Dear colleague,

**Problem.** Your epitaxial graphene on SiC sits near filling 2 in a perpendicular field of 30 T. Take these illustrative readings, with $\delta n=n-2eB/h$ and $n$ the electron density counted from neutrality:

| $T$ (K) | $\delta n$ (cm⁻²) | $\rho_{xx}$ (Ω) |
|---|---|---|
| 300 | 0 | 800 |
| 100 | 0 | 0.75 |
| 100 | 6 × 10¹⁰ | 2.2 |
| 100 | 10¹¹ | 6.8 |

In every row $|\rho_{xy}|=h/2e^2$. Find the mobility gap $\Delta$ and the density of localised states $D$ per unit energy and area.

**Premises.** States between the mobility edges $\pm\Delta/2$ (energies from midgap) are localised, with uniform density $D$, and carry no current. Beyond either edge the conductivity function is a constant $\sigma_0$. The density of states is symmetric about midgap, so $\delta n=0$ puts the chemical potential $\delta\mu$ at zero at both temperatures. $\Delta$ and $\sigma_0$ do not depend on temperature or on $\delta n$.

**Conductivity.** Weighting the conductivity function with $-\partial f/\partial E$ gives

$$\sigma_{xx}=\sigma_0\left[f(\Delta/2)+1-f(-\Delta/2)\right].$$

For $\Delta/2-|\delta\mu|\gg kT$ both terms become Boltzmann factors, and

$$\sigma_{xx}=2\sigma_0\,e^{-\Delta/2kT}\cosh\frac{\delta\mu}{kT}.$$

This replacement overstates a term by the fraction $e^{-y}$, where $y$ is the distance from $\delta\mu$ to that edge in units of $kT$. The largest such fraction in your four readings is 3.1 %, in the first row.

Inverting the resistivity tensor gives $\sigma_{xx}=\rho_{xx}/(\rho_{xx}^2+\rho_{xy}^2)$. For $\rho_{xx}\ll|\rho_{xy}|$ this means $\rho_{xx}=\sigma_{xx}\rho_{xy}^2$, so ratios of $\rho_{xx}$ are ratios of $\sigma_{xx}$.

**Gap.** At $\delta n=0$ the cosh equals 1. With $T_1$ = 100 K and $T_2$ = 300 K,

$$\Delta=\frac{2k\ln[\rho_{xx}(T_2)/\rho_{xx}(T_1)]}{1/T_1-1/T_2}.$$

This gives $\Delta$ = 180 meV, and the prefactor is $\sigma_0$ = 2.02 $e^2/h$.

**Density of states.** Define the activation energy at one temperature as $W=kT\ln(\sigma_0/\sigma_{xx})$. Leaving out charge in extended states, $\delta n=D\,\delta\mu$, and therefore

$$W=\frac{\Delta}{2}-kT\ln\left(2\cosh\frac{\delta\mu}{kT}\right),\qquad \frac{dW}{dn}=-\frac{1}{D}\tanh\frac{\delta\mu}{kT}.$$

The slope tends to $-1/D$ for $\delta\mu\gg kT$. Your points lie closer to midgap, so keep the cosh and invert it:

$$\delta\mu=kT_1\,\mathrm{arcosh}\frac{\rho_{xx}(\delta n)}{\rho_{xx}(0)}.$$

With $kT_1$ = 8.62 meV, the last two rows give $\delta\mu_1$ = 15.0 meV and $\delta\mu_2$ = 24.9 meV. Hence

$$D=\frac{\delta n_2-\delta n_1}{\delta\mu_2-\delta\mu_1},$$

which is 4.02 × 10¹² eV⁻¹ cm⁻². The ratio $\delta n_1/\delta\mu_1$ is 4.00 × 10¹² eV⁻¹ cm⁻², within 1 % of $D$, as a uniform density requires.

How far from midgap does $W$ begin to follow a straight line of slope $-1/D$? The figure compares $W$ at 100 K with the line $\Delta/2-\delta n/D$, using the values of $\Delta$ and $D$ found above, and marks your three readings at that temperature. At $\delta n=0$ the full curve is flat and lies $kT_1\ln 2$ = 5.97 meV below the line, but it has nearly joined the line by the reading at $\delta n_1$.

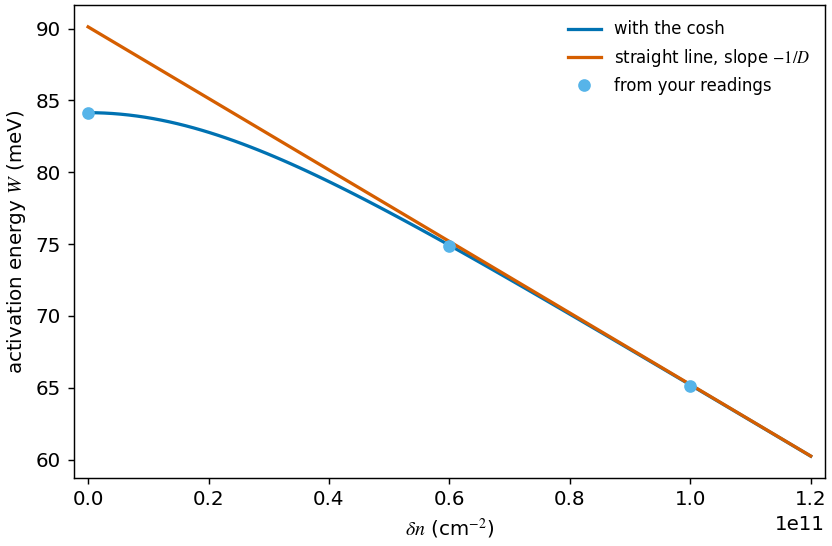

**Charge left out.** The upper Landau level holds $4eB/h$ states, counting spin and valley. At $\delta\mu_2$ its extended states therefore hold fewer than $(4eB/h)\,e^{-(\Delta/2-\delta\mu_2)/kT_1}$ electrons per area, or 1.5 × 10⁹ cm⁻². That is 3.8 % of the density step used for $D$.